\section{Premises and conventions}

The rate constant $k$ of a reaction between ions of number density $n_i$ and neutral particles of number density $n_n$ is defined so that $k\,n_i n_n$ reactions take place per unit volume and time. It is the coefficient that multiplies the two densities in the species balance of a plasma model, and its dimension is volume per time. The Langevin rate constant $k_L$ is the corresponding coefficient for \emph{capture}, a collision in which the attraction pulls the partners all the way together. The premises are these.

\begin{enumerate}
\item The ion is a point charge $q$, of either sign, with mass $m_i$. The neutral has mass $m_n$ and no permanent electric multipole moment.
\item In an electric field $\mathbf F$ the neutral acquires a point dipole $\mathbf p=4\pi\varepsilon_0\alpha\mathbf F$, which follows the field without delay. The coefficient $\alpha$ is a positive scalar constant, and the force between charge and dipole is the whole interaction.
\item The partners move by classical, nonrelativistic mechanics. During a collision no third particle or external field acts on them, and they lose no energy to radiation.
\item Both species are distributed uniformly in space, and the positions and velocities of the partners are uncorrelated before they collide.
\item A collision is a capture if the separation $R$ reaches zero. A captured pair reacts with a constant probability $P$, and a pair that is not captured does not react.
\end{enumerate}

SI units are used, with $\varepsilon_0$ the vacuum permittivity. The coefficient $\alpha$ is the polarizability volume; the SI polarizability, dipole moment per field, is $\alpha_{\mathrm{SI}}=4\pi\varepsilon_0\alpha$. The charge is abbreviated by
\begin{equation}
Q=\frac{|q|}{\sqrt{4\pi\varepsilon_0}} .
\label{eq:Q}
\end{equation}
In Gaussian units $Q$ is the magnitude of the charge and $\alpha$ is the polarizability, so a formula written with $Q$ and $\alpha$ holds in both systems.

\section{The charge--induced-dipole potential}

At the position of the neutral, the field of the ion points along the line joining them and has the radial component $F=q/(4\pi\varepsilon_0R^2)$. The induced dipole lies along the same line. The radial force on a point dipole so aligned is its moment times the field gradient:
\begin{equation}
f(R)=p\,\frac{dF}{dR}
=\frac{\alpha q}{R^2}\left(-\frac{2q}{4\pi\varepsilon_0R^3}\right)
=-\frac{2\alpha Q^2}{R^5}.
\label{eq:force}
\end{equation}
Reversing the charge reverses both the dipole and the gradient, so the force is attractive for positive and negative ions alike. With $f=-dV/dR$ and the zero of energy at infinite separation, the potential energy is
\begin{equation}
V(R)=\int_R^\infty f(R')\,dR'=-\frac{\alpha Q^2}{2R^4}=-\frac{C}{R^4},
\qquad C=\frac{\alpha Q^2}{2}.
\label{eq:V}
\end{equation}
In terms of the field this is $V=-\tfrac12\alpha_{\mathrm{SI}}F^2=-\tfrac12pF$. The factor $\tfrac12$ arises because the dipole grows in proportion to the field during the approach. The potential falls monotonically as $R$ decreases, so it has no barrier of its own.

\section{Reduction to radial motion}

Divide each partner's equation of motion by its mass and subtract one from the other. The separation vector then obeys the equation of a single particle in the potential $V$, with the reduced mass
\begin{equation}
\mu=\frac{m_i m_n}{m_i+m_n}.
\label{eq:mu}
\end{equation}
Let $g$ be the relative speed long before the collision. Let $b$ be the impact parameter, the distance at which the partners would pass each other if there were no force. The collision energy in the centre-of-mass frame and the angular momentum are
\begin{equation}
E=\tfrac12\mu g^2,\qquad L=\mu g b .
\label{eq:EL}
\end{equation}

The force is central and derives from a potential, so both are conserved and the motion lies in a plane. With polar coordinates $R$ and $\varphi$ in that plane, and a dot for the time derivative,
\begin{equation}
L=\mu R^2\dot\varphi,\qquad
E=\tfrac12\mu\dot R^2+\tfrac12\mu R^2\dot\varphi^2+V(R).
\end{equation}
Eliminating $\dot\varphi$ turns the angular kinetic energy into $L^2/(2\mu R^2)$, which equals $Eb^2/R^2$ by Eq.~\eqref{eq:EL}. What remains is motion in one dimension in an effective potential $U$:
\begin{equation}
\tfrac12\mu\dot R^2=E-U(R),\qquad
U(R)=\frac{Eb^2}{R^2}-\frac{C}{R^4}.
\label{eq:radial}
\end{equation}
The left side cannot be negative, so a pair arriving from far away cannot pass a separation at which $U$ exceeds $E$.

\section{The centrifugal barrier and the capture condition}

For $b>0$ the repulsive centrifugal term of $U$ dominates at large $R$ and the attraction dominates at small $R$. The slope is
\begin{equation}
\frac{dU}{dR}=\frac{2}{R^5}\left(2C-Eb^2R^2\right),
\end{equation}
which changes sign once, from positive to negative, as $R$ increases. Hence $U$ has a single maximum, the centrifugal barrier, with position $R_*$ and height $U_*$ given by
\begin{equation}
R_*^2=\frac{2C}{Eb^2},\qquad
U_*=\frac{E^2b^4}{2C}-\frac{E^2b^4}{4C}=\frac{E^2b^4}{4C}.
\label{eq:barrier}
\end{equation}
At fixed energy the barrier grows as $b^4$. Setting $U_*=E$ defines the critical impact parameter $b_c$ and the position $R_c$ of the corresponding barrier:
\begin{equation}
b_c=\left(\frac{4C}{E}\right)^{1/4},\qquad
R_c=\left(\frac{C}{E}\right)^{1/4}=\frac{b_c}{\sqrt2}.
\label{eq:bc}
\end{equation}
There are three cases.

\emph{For $b<b_c$} the barrier lies below $E$. By Eq.~\eqref{eq:radial} the inward speed is at least $[2(E-U_*)/\mu]^{1/2}$ at every separation, so the pair reaches $R=0$ from any finite distance in a finite time. This includes the head-on collision, $b=0$, for which $U$ is negative everywhere. All these collisions are captures.

\emph{For $b>b_c$} the barrier lies above $E$. The condition $U=E$ is a quadratic equation in $R^2$, namely $R^4-b^2R^2+b_c^4/4=0$. The incoming pair turns back at its larger root,
\begin{equation}
R_t^2=\tfrac12\left(b^2+\sqrt{b^4-b_c^4}\right)>R_c^2 ,
\label{eq:turn}
\end{equation}
and separates again. A pair that escapes therefore stays outside $R_c$ throughout.

\emph{For $b=b_c$} the right side of Eq.~\eqref{eq:radial} is a perfect square, and $\dot R=-g\,(1-R_c^2/R^2)$. The inward speed vanishes linearly in $R-R_c$, so the pair spirals towards a circle of radius $R_c$ without reaching it in finite time. This single value of $b$ covers no area and contributes nothing to the rate.

\section{Cross section and rate constant}

The captured trajectories are those aimed at a disc of radius $b_c$ perpendicular to the initial relative velocity. The area of this disc is the capture cross section. Equations~\eqref{eq:bc} and~\eqref{eq:V} give
\begin{equation}
\sigma_L(E)=\pi b_c^2=2\pi\sqrt{\frac{C}{E}}=\pi Q\sqrt{\frac{2\alpha}{E}} .
\label{eq:sigma}
\end{equation}

Seen from an ion, neutrals of density $n_n$ and relative speed $g$ form a flux $n_ng$, so captures occur with frequency $n_n\sigma_Lg$. Inserting $g=(2E/\mu)^{1/2}$,
\begin{equation}
\sigma_L\,g=\pi Q\sqrt{\frac{2\alpha}{E}}\,\sqrt{\frac{2E}{\mu}}
=2\pi Q\sqrt{\frac{\alpha}{\mu}} .
\label{eq:product}
\end{equation}
The energy cancels: a faster pair meets a larger flux and presents a smaller target in the same proportion.

Now let the two species have velocity distributions $w_i$ and $w_n$, each normalized to one. By premise 4 the joint distribution is their product, and summing the captures over all pairs of velocities gives
\begin{equation}
k_L=\iint w_i(\mathbf v_i)\,w_n(\mathbf v_n)\,\sigma_L\,g\;d^3v_i\,d^3v_n,
\qquad g=|\mathbf v_i-\mathbf v_n| .
\label{eq:average}
\end{equation}
By Eq.~\eqref{eq:product} the factor $\sigma_Lg$ is a constant and comes out of the integral, and the remaining integral equals one. The Langevin rate constant is therefore
\begin{equation}
\boxed{\,k_L=2\pi Q\sqrt{\frac{\alpha}{\mu}}\,}
\qquad\text{or, in SI quantities,}\qquad
k_L=\frac{|q|}{2\varepsilon_0}\sqrt{\frac{\alpha_{\mathrm{SI}}}{\mu}} .
\label{eq:kL}
\end{equation}
By premise 5 the reaction has the rate constant $k=Pk_L$, which cannot exceed $k_L$ within these premises.

No property of $w_i$ and $w_n$ other than their normalization was used. Under premises 1 to 5, $k_L$ is thus independent of temperature and of the form of the velocity distributions: it is the same for a gas in equilibrium, for ions hotter than the neutrals, and for an ion beam. Every ion also reacts with the same frequency $Pk_Ln_n$ whatever its velocity, so the loss lowers the ion density without changing the shape of the ion velocity distribution.

\section{Why the fourth power gives a constant}

By Eq.~\eqref{eq:radial}, the condition $U(R)<E$ for passing a separation $R$ can be rearranged to
\begin{equation}
b^2<B(R),\qquad B(R)=R^2\left(1-\frac{V(R)}{E}\right).
\label{eq:B}
\end{equation}
Capture requires this at every separation on the way in, so the capture cross section is $\pi$ times the minimum of $B$. For an attraction $V=-C_s/R^s$ with $C_s>0$ and $s>2$, the substitution $R=(C_s/E)^{1/s}x$ gives
\begin{equation}
B=\left(\frac{C_s}{E}\right)^{2/s}\left(x^2+x^{2-s}\right).
\end{equation}
The last bracket has a positive minimum that does not depend on $E$. The cross section is then proportional to $E^{-2/s}$, and its product with $g$ to $E^{1/2-2/s}$. This exponent vanishes for $s=4$ and for no other power.

\section{Capture at a finite radius}

To give the partners a size, change premise 5 so that capture occurs when the separation reaches a radius $R_0$, and require Eq.~\eqref{eq:V} for $R\ge R_0$ alone. The cross section $\sigma$ is now $\pi$ times the minimum over $R\ge R_0$ of $B=R^2+C/(ER^2)$. This function falls up to $R_c$, where it equals $b_c^2$, and rises beyond. The point $R_c$ lies in the allowed range as long as
\begin{equation}
E\le E_0=\frac{C}{R_0^4}.
\label{eq:E0}
\end{equation}
For these energies $\sigma=\sigma_L$, whatever the forces inside $R_0$. For $E>E_0$ the minimum lies at $R_0$, and
\begin{equation}
\sigma=\pi R_0^2\left(1+\frac{E_0}{E}\right),\qquad
\frac{\sigma}{\sigma_L}=\frac12\left(\sqrt{\frac{E}{E_0}}+\sqrt{\frac{E_0}{E}}\right)>1 .
\label{eq:high}
\end{equation}

Let both species be Maxwellian, without drift, at a common temperature $T$, and let $k_B$ be Boltzmann's constant. The relative velocity is then Maxwellian with mass $\mu$, and $y=E/(k_BT)$ has the probability density $2\sqrt{y/\pi}\,e^{-y}$. With $y_0=E_0/(k_BT)$, the capture rate constant $k_c$, the average of $\sigma g$, satisfies
\begin{equation}
\frac{k_c}{k_L}=\frac{2}{\sqrt\pi}\int_0^{y_0}\sqrt y\,e^{-y}\,dy
+\frac{1}{\sqrt{\pi y_0}}\int_{y_0}^\infty (y+y_0)\,e^{-y}\,dy .
\end{equation}
Integration by parts gives $\operatorname{erf}\sqrt{y_0}-2\sqrt{y_0/\pi}\,e^{-y_0}$ for the first term, where $\operatorname{erf}$ is the error function, and $(2y_0+1)e^{-y_0}/\sqrt{\pi y_0}$ for the second. Their sum is
\begin{equation}
\frac{k_c}{k_L}=\operatorname{erf}\sqrt{y_0}+\frac{e^{-y_0}}{\sqrt{\pi y_0}} ,
\label{eq:kc}
\end{equation}
which tends to one as $y_0$ grows. For partners of finite size, Eq.~\eqref{eq:kL} is thus the limit $k_BT\ll E_0$.

How hot can the gas be before the size of the partners matters? The plot shows $k_c/k_L$ from Eq.~\eqref{eq:kc} against $k_BT/E_0=1/y_0$, together with the Langevin value and the high-temperature limit $\sqrt{k_BT/(\pi E_0)}$, which belongs to hard spheres of cross section $\pi R_0^2$ without attraction. At $k_BT=E_0$ the rate constant exceeds $k_L$ by only 5.0 percent; at higher temperatures it leaves the plateau and approaches the hard-sphere curve, which grows as $\sqrt T$.

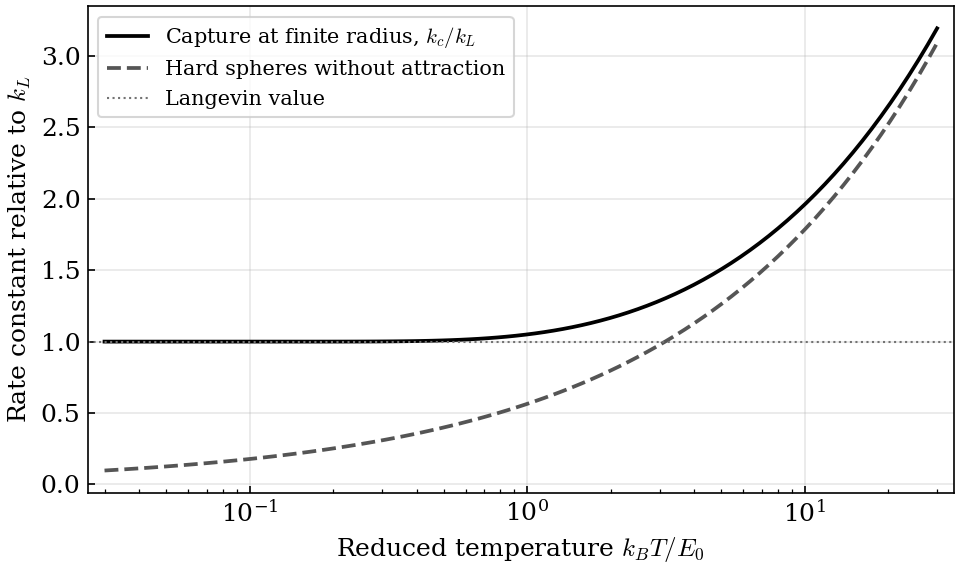

\section{Illustration: associative detachment of H$^-$ by H}

In associative detachment the ion and the atom join into a molecule and release an electron:
\begin{equation}
\mathrm{H^-+H\longrightarrow H_2+e^-}.
\end{equation}
Take a model of a hydrogen process plasma with ions and atoms at $T=500$ K and an atom density held at $n_n=1.0 \times 10^{14}$ cm$^{-3}$. The model treats ion and atom as distinguishable particles in the potential of Eq.~\eqref{eq:V}, with $|q|$ equal to the elementary charge. It has an assumed capture radius $R_0=0.2$ nm and an assumed reaction probability $P=1$. The results below belong to this model.

The polarizability follows from the nonrelativistic Schr\"odinger equation for a hydrogen atom with a fixed nucleus. In atomic units, with $r$ and $\theta$ the electron's radial coordinate and its angle to the field, the Hamiltonian is $H_0=-\tfrac12\nabla^2-1/r$. The ground state is $\psi_0=e^{-r}/\sqrt\pi$, with energy $-\tfrac12$. A uniform field adds $Fr\cos\theta$, whose first-order energy shift vanishes by parity. The first-order change $\psi_1$ of the wave function then obeys
\begin{equation}
\left(H_0+\tfrac12\right)\psi_1=-Fr\cos\theta\;\psi_0 .
\end{equation}
Writing $\psi_1=-F\,u(r)\cos\theta\;\psi_0$ reduces this to
\begin{equation}
-\tfrac12\left(u''+\frac{2u'}{r}-\frac{2u}{r^2}\right)+u'=r ,
\end{equation}
which is solved by $u=r+r^2/2$, since the bracket then equals 2 and $u'=1+r$. The ground-state averages are $\langle\cos^2\theta\rangle=\tfrac13$, $\langle r^2\rangle=3$ and $\langle r^3\rangle=\tfrac{15}{2}$, so the second-order energy shift is
\begin{equation}
\langle\psi_0|Fr\cos\theta|\psi_1\rangle
=-\frac{F^2}{3}\left(3+\frac{15}{4}\right)=-\frac94F^2 .
\end{equation}
Comparison with $-\tfrac12\alpha_{\mathrm{SI}}F^2$, where $4\pi\varepsilon_0=1$ in atomic units, gives $\alpha=\tfrac92a_0^3=0.667$ \AA$^3$, with $a_0$ the Bohr radius. Hence $C=4.80 \times 10^{-4}$ eV\,nm$^4$.

Take the mass of the atom as that of a proton plus one electron, and the mass of the ion as that of a proton plus two electrons. Equation~\eqref{eq:mu} gives $\mu=0.504$ amu, and Eq.~\eqref{eq:kL} gives
\begin{equation}
k_L=2.69 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}} .
\end{equation}
By Eq.~\eqref{eq:E0} the Langevin cross section holds up to $E_0=0.300$ eV. At three energies below this limit, Eqs.~\eqref{eq:EL}, \eqref{eq:bc} and~\eqref{eq:sigma} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (eV) & $g$ (km/s) & $b_c$ (nm) & $\sigma_L$ (nm$^2$) & $\sigma_Lg$ (cm$^3$/s)\\
\hline
$0.01$ & $1.96$ & $0.662$ & $1.38$ & $2.69 \times 10^{-9}$\\
$0.04$ & $3.91$ & $0.468$ & $0.688$ & $2.69 \times 10^{-9}$\\
$0.16$ & $7.83$ & $0.331$ & $0.344$ & $2.69 \times 10^{-9}$\\
\hline
\end{tabular}
\end{center}

Each fourfold rise in energy doubles the speed and halves the cross section, leaving their product unchanged. At the chosen temperature $y_0=6.96$, and Eq.~\eqref{eq:kc} puts $k_c$ above $k_L$ by the fraction $1.2 \times 10^{-5}$.

With this reaction as the sole loss, no ion source and the temperature held fixed, the ion balance is $dn_i/dt=-Pk_cn_nn_i$. The H$^-$ density of the model therefore decays as $e^{-t/\tau}$, releasing one electron for each ion lost, with the lifetime
\begin{equation}
\tau=\frac{1}{Pk_cn_n}=3.71 \times 10^{-6}\ \mathrm{s}.
\end{equation}